# Heat conduction in a glass: the Allen–Feldman diffusivity

## Problem 1. The heat current

**Lecturer:** Take $N$ atoms in a volume $V$, vibrating about fixed, disordered rest positions. Our premises are harmonic forces of finite range, a stable structure that is isotropic on average, and heat carried by the vibrations alone. An index $a$ labels an atom together with a Cartesian direction, and $\mathbf r_a$ is that atom's rest position. With $q_a$ the displacement times the square root of the mass, and $p_a$ the conjugate momentum,

$$H=\frac12\sum_a p_a^2+\frac12\sum_{ab}\Phi_{ab}\,q_aq_b ,$$

where the dynamical matrix $\Phi$ is real and symmetric. Find the heat-current operator per volume, $\mathbf S$.

### Solution

**Student:** I would multiply each mode's energy by its group velocity, but a glass has no wave vectors from which to get one.

**Lecturer:** Then follow the energy in real space. Assign to coordinate $a$ the energy $h_a=\frac12p_a^2+\frac12q_a\sum_b\Phi_{ab}q_b$. The equations of motion, $\dot q_a=p_a$ and $\dot p_a=-\sum_b\Phi_{ab}q_b$, give

$$\dot h_a=\frac12\sum_{b\ne a}\Phi_{ab}\,(q_ap_b-p_aq_b).$$

Define $V\mathbf S$ as the rate of change of the first moment of the energy, $\sum_a\mathbf r_ah_a$. Exchanging $a$ and $b$ in the first term yields

$$\mathbf S=-\frac1{2V}\sum_{ab}\mathbf B_{ab}\,p_aq_b,\qquad \mathbf B_{ab}=(\mathbf r_a-\mathbf r_b)\,\Phi_{ab}. \tag{1}$$

The matrix $\mathbf B$ is real and antisymmetric. In a periodic box we take $\mathbf r_a-\mathbf r_b$ to be the shortest vector joining the two atoms.

**Student:** You chose how to share the potential energy among the atoms. Another choice gives another current.

**Lecturer:** Another sharing among neighbours changes the first moment by a sum $\mathbf Y$ of short-range terms, and the current by $\dot{\mathbf Y}/V$. Between states whose energies differ by $\hbar\Omega$, the matrix elements of $\dot{\mathbf Y}$ carry a factor $\Omega$. The change therefore drops out at zero frequency, provided the fluctuation spectrum of $\mathbf Y$ stays bounded there.

## Problem 2. The current in normal modes

**Lecturer:** Let $e_i$ be real orthonormal eigenvectors of $\Phi$, with components $e_{ia}$ and eigenvalues $\omega_i^2>0$. Rigid-body motions are held at zero and left out. Express $\mathbf S$ through the ladder operators of these modes.

### Solution

**Student:** The expansions are

$$q_a=\sum_i e_{ia}\sqrt{\frac{\hbar}{2\omega_i}}\,(\hat a_i+\hat a_i^\dagger),\qquad p_a=\mathrm i\sum_i e_{ia}\sqrt{\frac{\hbar\omega_i}{2}}\,(\hat a_i^\dagger-\hat a_i).$$

With $\mathbf B_{ij}=\sum_{ab}e_{ia}\mathbf B_{ab}e_{jb}$, which is again antisymmetric, equation (1) becomes

$$\mathbf S=-\frac{\mathrm i\hbar}{V}\sum_{ij}\frac{\mathbf B_{ij}}{4}\sqrt{\frac{\omega_i}{\omega_j}}\,(\hat a_i^\dagger-\hat a_i)(\hat a_j+\hat a_j^\dagger).$$

**Lecturer:** Exchange $i$ and $j$ in the term with $\hat a_i\hat a_j^\dagger$. Antisymmetry cancels its minus sign, so it adds to the term with $\hat a_i^\dagger\hat a_j$:

$$\mathbf S=\sum_{i\ne j}\mathbf S_{ij}\,\hat a_i^\dagger\hat a_j+\text{pair terms},\qquad \mathbf S_{ij}=-\frac{\mathrm i\hbar}{V}\,\frac{\omega_i+\omega_j}{4\sqrt{\omega_i\omega_j}}\,\mathbf B_{ij}. \tag{2}$$

The pair terms create two quanta or destroy two.

**Student:** But $\mathbf B_{ii}=0$. None of these modes carries a current, however many quanta I put into it.

**Lecturer:** The mean current does vanish in a state with definite occupation numbers. Its fluctuations do not, because $\mathbf S_{ij}$ moves a quantum from mode $j$ to mode $i$, and the conductivity is set by the fluctuations.

## Problem 3. From the Kubo formula to a diffusivity

**Lecturer:** Consider linear response about equilibrium at temperature $T$, with a temperature gradient oscillating at angular frequency $\Omega>0$. The Kubo formula gives the real part of the conductivity, averaged over three directions, as

$$\kappa(\Omega)=\frac{\pi V}{3T}\,\frac{1-e^{-\hbar\Omega/k_BT}}{\hbar\Omega}\sum_{\mu\nu}P_\mu\,|\langle\nu|\mathbf S|\mu\rangle|^2\,\delta\!\left(\Omega-\frac{E_\nu-E_\mu}{\hbar}\right).$$

Here $|\mu\rangle$ is an eigenstate of $H$ with energy $E_\mu$ and Boltzmann probability $P_\mu$. The squared modulus of a vector is summed over its three components. Find the limit $\Omega\to0$, taking $V\to\infty$ first.

### Solution

**Student:** Before you discard the pair terms, I want a reason.

**Lecturer:** Destroying two quanta lowers the energy and cannot satisfy the delta function. Creating two requires $\omega_i+\omega_j=\Omega$, so both modes lie below $\Omega$. We add the premise that modes in a frequency window shrinking to zero contribute a vanishing share of $\kappa$, and this removes the pair terms.

**Student:** That leaves $\hat a_i^\dagger\hat a_j$ with $\omega_i-\omega_j=\Omega$. Different modes are statistically independent, so the thermal average of the squared matrix element is $|\mathbf S_{ij}|^2(n_i+1)n_j$, where $n_i=1/(e^{\hbar\omega_i/k_BT}-1)$.

**Lecturer:** Use $n_i+1=n_ie^{\hbar\omega_i/k_BT}$ for both modes. It gives $e^{-\hbar\Omega/k_BT}(n_i+1)n_j=n_i(n_j+1)$, and hence

$$\left(1-e^{-\hbar\Omega/k_BT}\right)(n_i+1)n_j=n_j-n_i .$$

The conductivity becomes

$$\kappa(\Omega)=\frac{\pi V}{3\hbar T}\sum_{i\ne j}|\mathbf S_{ij}|^2\,\frac{n_j-n_i}{\Omega}\,\delta(\Omega-\omega_i+\omega_j).$$

As $\Omega\to0$ the quotient tends to $-\partial n_i/\partial\omega_i$. Because $n_i$ depends on the ratio $\omega_i/T$, this derivative equals $(T/\omega_i)\,\partial n_i/\partial T=TC_i/(\hbar\omega_i^2)$, where the heat capacity of the mode is

$$C_i=\hbar\omega_i\frac{\partial n_i}{\partial T}=k_B\,f\!\left(\frac{\hbar\omega_i}{k_BT}\right),\qquad f(x)=\frac{(x/2)^2}{\sinh^2(x/2)}.$$

Collecting the factors gives the Allen–Feldman result:

$$\boxed{\;\kappa=\frac1V\sum_iC_iD_i,\qquad D_i=\frac{\pi V^2}{3\hbar^2\omega_i^2}\sum_{j\ne i}|\mathbf S_{ij}|^2\,\delta(\omega_i-\omega_j)\;} \tag{3}$$

**Student:** A diffusivity should not depend on the volume, and in a harmonic solid I would not expect it to contain $\hbar$.

**Lecturer:** Both factors cancel. At equal frequencies equation (2) gives $|\mathbf S_{ij}|^2=\frac14(\hbar/V)^2|\mathbf B_{ij}|^2$, so

$$D_i=\frac{\pi}{12\,\omega_i^2}\sum_{j\ne i}|\mathbf B_{ij}|^2\,\delta(\omega_i-\omega_j). \tag{4}$$

Since $\mathbf B$ is a length times a squared frequency, $D_i$ is an area per time. It is fixed by the positions, masses and force constants. Temperature enters through $C_i$, and $f$ falls monotonically from $f(0)=1$, so a finite $\kappa$ rises with $T$ towards the value obtained with $C_i=k_B$.

## Problem 4. What the delta function means

**Lecturer:** In a finite sample the frequencies are discrete. Replace the delta function by a peak of unit area and width $\eta$, let $V\to\infty$, and then let $\eta\to0$. Apply this rule to a localized mode and to a perfect ring of atoms.

### Solution

**Student:** I think the whole sum is zero. In a sample with free surfaces, $\mathbf B$ is the commutator of the position matrix with $\Phi$, so

$$\mathbf B_{ij}=(\omega_j^2-\omega_i^2)\,\mathbf r_{ij},\qquad \mathbf r_{ij}=\sum_a e_{ia}\mathbf r_ae_{ja}.$$

It vanishes just where the delta function needs it.

**Lecturer:** Turn that into a bound. Choose a rectangular peak of height $1/2\eta$ for $|\omega_i-\omega_j|<\eta$. Inside it, $|\omega_j^2-\omega_i^2|\le\eta(2\omega_i+\eta)$. By completeness, $\sum_{j\ne i}|\mathbf r_{ij}|^2$ is at most $\ell_i^2$, the variance of position under the weights $e_{ia}^2$. Equation (4) then gives

$$D_i\le\frac{\pi}{6}\,\eta\,\ell_i^2\left(1+\frac{\eta}{2\omega_i}\right)^2 .$$

For a localized mode, whose $\ell_i$ stays finite as the sample grows, you are right: $D_i\to0$. For an extended mode, $\ell_i$ grows without limit before $\eta$ is reduced, and the bound imposes nothing.

**Student:** Then the formula should also handle a crystal, where I know that a mode has a velocity.

**Lecturer:** Take a ring with spacing $d$, nearest-neighbour springs, and $\omega^2=2\omega_0^2(1-\cos kd)$, where $\omega_0^2$ is the spring constant over the mass. Then $B_{a,a\pm1}=\pm d\,\omega_0^2$. For $0<kd<\pi$, the real modes $\sin(kad)$ and $\cos(kad)$ are degenerate, and $B$ turns the first into the second with the factor

$$2d\,\omega_0^2\sin kd=\frac{\mathrm d\omega^2}{\mathrm dk}=2\omega v,$$

where $v$ is the group velocity. In one dimension we omit the directional average $1/3$. A Lorentzian peak of half-width $\eta$ has height $1/\pi\eta$, so

$$D=\frac{\pi}{4\omega^2}\,(2\omega v)^2\,\frac1{\pi\eta}=\frac{v^2}{\eta}.$$

This Lorentzian corresponds to a current correlation decaying as $e^{-t/\tau}$ with $\tau=1/\eta$, so we recover the kinetic form $D=v^2\tau$. It diverges as $\eta\to0$, because all the weight of $B$ connects modes of equal frequency.

## Problem 5. A disordered network that can be solved

**Lecturer:** Define a model glass by three assumptions.

1. Each atom has mass $M$ and four neighbours. A bond stores the energy $K/2$ times the squared relative displacement of its atoms, whatever the direction of that displacement.
2. Closed rings and surfaces are left out. The network is an endless tree with equivalent atoms, equivalent bonds and two bonds per atom. It is assigned a number density $n_{\rm at}=N/V$.
3. The bond vectors have length $d$ and independent, isotropically distributed directions, over which we average.

Find the mean diffusivity $D(\omega)$ of the modes at frequency $\omega$.

### Solution

**Student:** The three polarizations decouple. For each, $\Phi=\omega_0^2(4-A)$, where $\omega_0^2=K/M$, and $A_{lm}$ is 1 for bonded atoms $l,m$ and 0 otherwise. An eigenvalue $\epsilon$ of $A$ gives $\omega^2=\omega_0^2(4-\epsilon)$. But this matrix contains no disorder at all.

**Lecturer:** The disorder sits in the bond vectors $\mathbf d_{lm}=\mathbf r_l-\mathbf r_m$, and so in the current:

$$\mathbf B_{ij}=-\omega_0^2\sum_{\rm bonds}\mathbf d_{lm}\,(e_{il}e_{jm}-e_{im}e_{jl}).$$

The modes do not depend on the bond directions. Cross terms between different bonds therefore average to zero, leaving

$$\overline{|\mathbf B_{ij}|^2}=\omega_0^4d^2\sum_{\rm bonds}(e_{il}e_{jm}-e_{im}e_{jl})^2 .$$

This vanishes for $i=j$, so we may sum without restriction.

**Student:** That still requires every eigenvector.

**Lecturer:** Two spectral densities suffice. For one polarization define $\rho_{lm}(\epsilon)=\sum_ie_{il}e_{im}\,\delta(\epsilon-\epsilon_i)$. Its diagonal element $\rho(\epsilon)$ is the density of states per atom. The eigenvalue equation says that $\rho_{lm}$, summed over the four neighbours $m$, equals $\epsilon\rho$. Equivalent bonds thus have $\rho_{lm}=\epsilon\rho/4$. On expanding the square, each of the $2N$ bonds contributes $2(\rho^2-\rho_{lm}^2)$:

$$\sum_{ij}\overline{|\mathbf B_{ij}|^2}\,\delta(\epsilon-\epsilon_i)\,\delta(\epsilon-\epsilon_j)=N\omega_0^4d^2\rho^2\left(4-\frac{\epsilon^2}{4}\right).$$

Divide by the $N\rho$ modes per unit $\epsilon$, and use $\delta(\omega_i-\omega_j)=(2\omega/\omega_0^2)\,\delta(\epsilon_i-\epsilon_j)$ in equation (4):

$$D=\frac{\pi\omega_0^2d^2}{6\omega}\,\rho(\epsilon)\left(4-\frac{\epsilon^2}{4}\right). \tag{5}$$

**Student:** Then I need $\rho=-\operatorname{Im}G/\pi$, where $G$ is the diagonal element of $(\epsilon+\mathrm i0-A)^{-1}$.

**Lecturer:** Removing an atom leaves four separate, identical branches. Let $g$ be the corresponding element at the end atom of such a branch. That atom carries three further branches, so eliminating them from the linear equations gives

$$G=\frac1{\epsilon-4g},\qquad g=\frac1{\epsilon-3g}.$$

For $\epsilon^2<12$, the root with negative imaginary part is $g=(\epsilon-\mathrm i\sqrt{12-\epsilon^2})/6$, whence

$$\rho(\epsilon)=\frac{2\sqrt{12-\epsilon^2}}{\pi\,(4-\epsilon)(4+\epsilon)}.$$

This integrates to one, so the band contains the whole spectrum. Put $u=\omega/\omega_0$, so that $\epsilon=4-u^2$ and the band runs from $u_-=\sqrt3-1$ to $u_+=\sqrt3+1$. Equation (5) becomes

$$D(\omega)=\frac{\omega_0d^2}{12}\sqrt{8-u^2-\frac4{u^2}}. \tag{6}$$

The diffusivity vanishes at both edges and peaks at $u=\sqrt2$, where it equals $\omega_0d^2/6$. It is finite although no lifetime was introduced. The lower edge is above zero, so our premise about the pair terms is satisfied.

## Problem 6. A model of amorphous germanium

**Lecturer:** Apply the network to amorphous germanium at 300 K, with $M$ = 72.63 amu. Assume a bond length $d$ = 0.25 nm and a density $n_{\rm at}$ = 4.4 × 10²² cm⁻³. Assume also that the springs are those which reproduce the crystal's transverse optical wave number, $\tilde\nu$ = 300.9 cm⁻¹ (compiled value, Ioffe Institute). Find $\kappa$. Then find the temperature drop across a layer of thickness $L$ = 100 nm in a chip stack, carrying a heat flux $Q$ = 1000 W/cm².

### Solution

**Student:** In the zone-centre optical mode of the diamond lattice, each atom moves opposite to its four neighbours. Each bond then contributes $2\omega_0^2$ to the squared frequency, so $\omega^2=8\omega_0^2$. With $c$ the speed of light, $\omega_0=2\pi c\tilde\nu/\sqrt8$, which is 2.00 × 10¹³ s⁻¹, and $K$ = 48.4 N/m. The peak diffusivity is 0.209 mm²/s.

**Lecturer:** For three polarizations, equation (3) reads $\kappa=3n_{\rm at}\int\rho\,C\,D\,\mathrm d\epsilon$. Insert equation (6), with $|\mathrm d\epsilon|=2u\,\mathrm du$ and $(4-\epsilon)(4+\epsilon)=u^2(8-u^2)$:

$$\kappa=\frac{n_{\rm at}k_B\omega_0d^2}{\pi}\int_{u_-}^{u_+}f(\theta u)\left[1-\frac4{u^2(8-u^2)}\right]\mathrm du,\qquad \theta=\frac{\hbar\omega_0}{k_BT}. \tag{7}$$

Here $\theta$ = 0.510, and numerical integration gives 1.10 for the integral. The model's conductivity at 300 K is therefore

**$\kappa$ = 0.267 W/(m K).**

**Student:** Perhaps it is that low because the modes are frozen out.

**Lecturer:** Test that by setting $f=1$. The bracket splits into $1-\frac12\left[u^{-2}+(8-u^2)^{-1}\right]$, and integration gives the classical limit

$$\kappa_\infty=\frac{n_{\rm at}k_B\omega_0d^2}{\pi}\left[\frac32-\frac{\ln(1+\sqrt2)}{2\sqrt2}\right],$$

which is 0.288 W/(m K). We already have 93 percent of it. The heat capacity per volume, $c_V=3n_{\rm at}\int\rho\,C\,\mathrm d\epsilon$, is 1.67 J/(cm³ K). The size of $\kappa$ is set by the mean diffusivity $\kappa/c_V$ = 0.160 mm²/s, which is 0.13 times $\omega_0d^2$.

How far must we cool the model before its modes do freeze out? The plot shows equation (7) against temperature, with $\omega_0$, $d$ and $n_{\rm at}$ held at the values above. Most of the rise in $\kappa$ takes place below $\hbar\omega_0/k_B$ = 153 K, and at 300 K the curve is already flattening towards the classical limit $\kappa_\infty$.

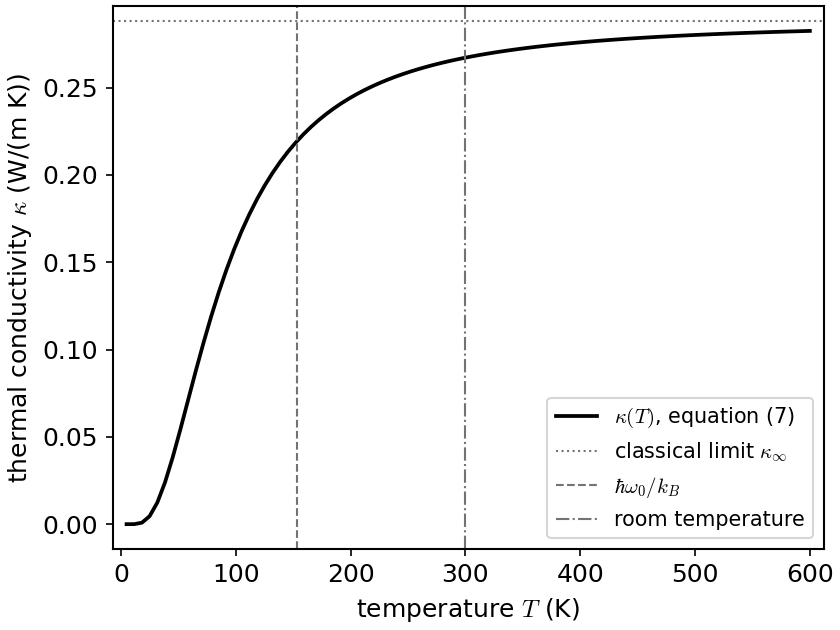

**Student:** The compiled conductivity of crystalline germanium is 58 W/(m K) (Ioffe Institute, temperature not stated), or 220 times ours. But your band starts at 77.9 cm⁻¹ and ends at 291 cm⁻¹. There are no long sound waves in it.

**Lecturer:** Correct: equation (7) counts the heat carried within that band, and the value belongs to the model with its assumed springs, bond length and density. For the layer, apply Fourier's law with this conductivity held constant and with no interface resistance. The resistance per unit area is $L/\kappa$ = 3.74 × 10⁻⁷ m² K/W, and the temperature drop across the model layer is $QL/\kappa$ = 3.74 K.